\section*{Two-level perturbation series and its radius of convergence}

\textbf{Premises.} I take two orthonormal states $|1\rangle$ and $|2\rangle$ and the Hamiltonian $H(\lambda)=H_0+\lambda V$. Here $H_0$ is diagonal with energies $E_1$ and $E_2$, and $V$ is Hermitian. I label the states so that the gap is positive, and I write
\begin{equation}
D=E_2-E_1>0,\qquad v=V_{12},\qquad d=V_{22}-V_{11}.
\end{equation}
The parameter $\lambda$ may be complex when I study convergence; the physical Hamiltonian has $\lambda=1$. I assume $v\neq0$ and treat $v=0$ separately at the end of the convergence argument.

\textbf{Characteristic equation.} I follow the level that starts at $E_1$ and split off its first-order part:
\begin{equation}
E(\lambda)=E_1+\lambda V_{11}+\varepsilon(\lambda),\qquad \varepsilon(0)=0.
\end{equation}
The matrix $H-E$ then has diagonal entries $-\varepsilon$ and $D+\lambda d-\varepsilon$, and off-diagonal entries $\lambda v$ and $\lambda v^*$. Setting its determinant to zero gives
\begin{equation}
\varepsilon^2-(D+\lambda d)\,\varepsilon-\lambda^2|v|^2=0. \label{quad}
\end{equation}

\textbf{Coefficients order by order.} The Rayleigh--Schr\"odinger energy corrections are the coefficients of the power series in $\lambda$ of this eigenvalue. I insert $\varepsilon=\sum_{n\ge1}e_n\lambda^n$ into \eqref{quad}. Order $\lambda$ gives $De_1=0$, hence $e_1=0$. For $n\ge2$ I obtain
\begin{equation}
e_n=\frac1D\left[\sum_{m=2}^{n-2}e_m e_{n-m}-d\,e_{n-1}-|v|^2\delta_{n2}\right], \label{rec}
\end{equation}
where an empty sum is zero. Since $D\neq0$, every coefficient is fixed by the earlier ones, so the series is unique. The first terms are
\begin{equation}
e_2=-\frac{|v|^2}{D},\qquad
e_3=\frac{d|v|^2}{D^2},\qquad
e_4=\frac{|v|^4-d^2|v|^2}{D^3},
\end{equation}
\begin{equation}
e_5=\frac{d^3|v|^2-3d|v|^4}{D^4},\qquad
e_6=\frac{-2|v|^6+6d^2|v|^4-d^4|v|^2}{D^5}.
\end{equation}

\textbf{Closed form.} Solving \eqref{quad} gives
\begin{equation}
\varepsilon(\lambda)=\tfrac12\left[D+\lambda d-S(\lambda)\right],\qquad S^2=Q,\qquad S(0)=D, \label{closed}
\end{equation}
\begin{equation}
Q(\lambda)=(D+\lambda d)^2+4\lambda^2|v|^2 .
\end{equation}
The condition $S(0)=D$ selects the root with $\varepsilon(0)=0$. The other root is $D+\lambda d-\varepsilon$. It belongs to the upper level, and its series has the same radius of convergence because it differs from $-\varepsilon$ by a polynomial.

\textbf{Branch points.} $Q=0$ requires $D+\lambda d=\pm2i\lambda|v|$. Solving for $\lambda$, I find the conjugate pair
\begin{equation}
\lambda_\pm=\frac{D\,(-d\pm2i|v|)}{d^2+4|v|^2},\qquad
|\lambda_\pm|=\frac{D}{\sqrt{d^2+4|v|^2}}\equiv R. \label{radius}
\end{equation}
At these points $S=0$, so the two eigenvalues coincide. Neither point is real because $v\neq0$; the levels therefore do not meet at any real $\lambda$. As $Q(0)=D^2$, the polynomial factorises as
\begin{equation}
Q(\lambda)=D^2\left(1-\frac{\lambda}{\lambda_+}\right)\left(1-\frac{\lambda}{\lambda_-}\right). \label{factor}
\end{equation}

\textbf{Convergence up to the circle.} For $|z|<1$ the binomial theorem gives
\begin{equation}
\sqrt{1-z}=1-\sum_{k=1}^{\infty}b_kz^k,\qquad
b_k=\frac{(2k-2)!}{2^{2k-1}\,k!\,(k-1)!}>0. \label{binom}
\end{equation}
To get $b_k$ I used
\begin{equation}
\binom{1/2}{k}=(-1)^{k-1}\frac{1\cdot3\cdots(2k-3)}{2^k\,k!},\qquad
1\cdot3\cdots(2k-3)=\frac{(2k-2)!}{2^{k-1}(k-1)!},
\end{equation}
with the odd product equal to 1 for $k=1$. For $0<x<1$, each partial sum obeys $\sum_{k\le K}b_kx^k\le1-\sqrt{1-x}<1$. Letting $x\to1$ and then $K\to\infty$, I get $\sum_k b_k\le1$. The series \eqref{binom} therefore converges absolutely on the whole closed disc $|z|\le1$.

I now set $z=\lambda/\lambda_+$ and $z=\lambda/\lambda_-$ and multiply the two series. A Cauchy product of absolutely convergent series converges absolutely. By \eqref{factor}, $D$ times this product is a function $S$ with $S^2=Q$ and $S(0)=D$. Its power series thus converges for $|\lambda|\le R$. Through \eqref{closed} it supplies a solution of \eqref{quad} with $\varepsilon(0)=0$, and by uniqueness its coefficients are those of \eqref{rec}.

For real $\lambda$ in this range $S$ is real, because the two factors are complex conjugates. It is continuous, has no zero and starts at $D>0$, so it stays positive. Hence the sum is the lower level.

\textbf{Divergence outside.} Suppose the series of $S$ had a radius larger than $R$. Its sum $f$ would be analytic at $\lambda_+$, and $f^2=Q$ would extend there by the identity theorem. Differentiating,
\begin{equation}
2f(\lambda)f'(\lambda)=Q'(\lambda).
\end{equation}
At $\lambda_+$ the left side vanishes because $f(\lambda_+)^2=Q(\lambda_+)=0$. The right side does not, because $\lambda_+\neq\lambda_-$ makes the zero simple. This contradiction shows that the radius is $R$. Together with the previous step,
\begin{equation}
\text{for } v\neq0 \text{ the series converges if and only if}\quad |\lambda|\le\frac{D}{\sqrt{d^2+4|v|^2}}. \label{result}
\end{equation}
If $v=0$, then $Q=(D+\lambda d)^2$ is a perfect square and there is no branch point. In that case \eqref{rec} gives $\varepsilon=0$ to all orders, and the energy series ends at first order with infinite radius.

\textbf{Equal diagonal shifts.} For $d=0$ I set $y=\lambda^2|v|^2/D^2$, so that $S=D\sqrt{1+4y}$. Using \eqref{binom} with $z=-4y$, I find
\begin{equation}
\varepsilon=\frac D2\left(1-\sqrt{1+4y}\right)
=D\sum_{k=1}^{\infty}(-1)^k\frac{(2k-2)!}{k!\,(k-1)!}\,y^k .
\end{equation}
Written out, this is
\begin{equation}
\varepsilon=-\frac{\lambda^2|v|^2}{D}+\frac{\lambda^4|v|^4}{D^3}-\frac{2\lambda^6|v|^6}{D^5}+\cdots,
\qquad |\lambda|\le\frac{D}{2|v|}.
\end{equation}
The branch points now lie on the imaginary axis, at $\lambda_\pm=\pm iD/(2|v|)$.

\textbf{Illustration: a semiconductor double quantum well.} I model the wells by two orthonormal states, one localised mainly in each well. $H_0$ holds their energies without coupling, while $V$ holds the level shifts and the tunnel coupling. I put $E_1=0$ and assume these model parameters: $D=20$ meV, $V_{11}=-2$ meV, $V_{22}=-5$ meV and $v=-6$ meV. They give $d=-3.00$ meV. From \eqref{radius},
\begin{equation}
\lambda_\pm=0.392\pm1.57\,i,\qquad R=1.62.
\end{equation}
Since $R>1$, the series converges at $\lambda=1$. The closed form \eqref{closed} gives $\varepsilon=-1.904$ meV, and the recurrence \eqref{rec} gives the partial sums through order $N$:

\begin{center}
\begin{tabular}{cc}
$N$ & $\sum_{n=2}^{N}e_n$ (meV)\\ \hline
2 & $-1.800$\\
3 & $-2.070$\\
4 & $-1.948$\\
5 & $-1.882$\\
6 & $-1.890$
\end{tabular}
\end{center}

At sixth order the distance from the closed form is 0.014 meV. Adding $V_{11}$ to the closed form places the lower level at $E=-3.904$ meV.

The energy $\varepsilon(\lambda)$ from the closed form is plotted against real $\lambda$ together with the partial sums through $N=2$, 4 and 6, with $D=20$ meV, $d=-3.00$ meV and $v=-6$ meV held fixed. The curves merge at small $\lambda$. Beyond the vertical line at $R=1.62$ the sixth-order sum lies farther from the closed form than the fourth-order sum does, although the closed form itself passes smoothly through $R$.

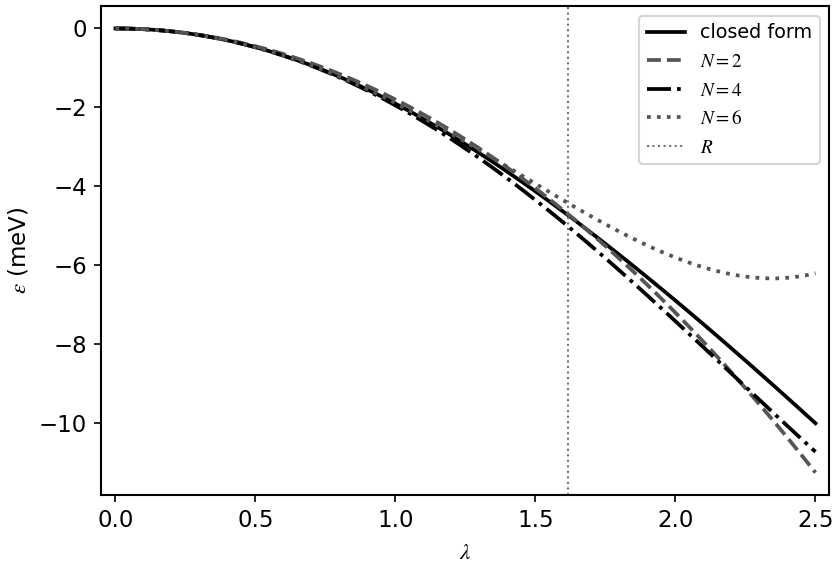

If I change $D$ alone and hold $V$ fixed, \eqref{result} at $\lambda=1$ requires
\begin{equation}
D\ge\sqrt{d^2+4|v|^2}=12.4\ \text{meV}.
\end{equation}
For a smaller positive gap the series diverges at $\lambda=1$, although the two levels of the model remain separate there.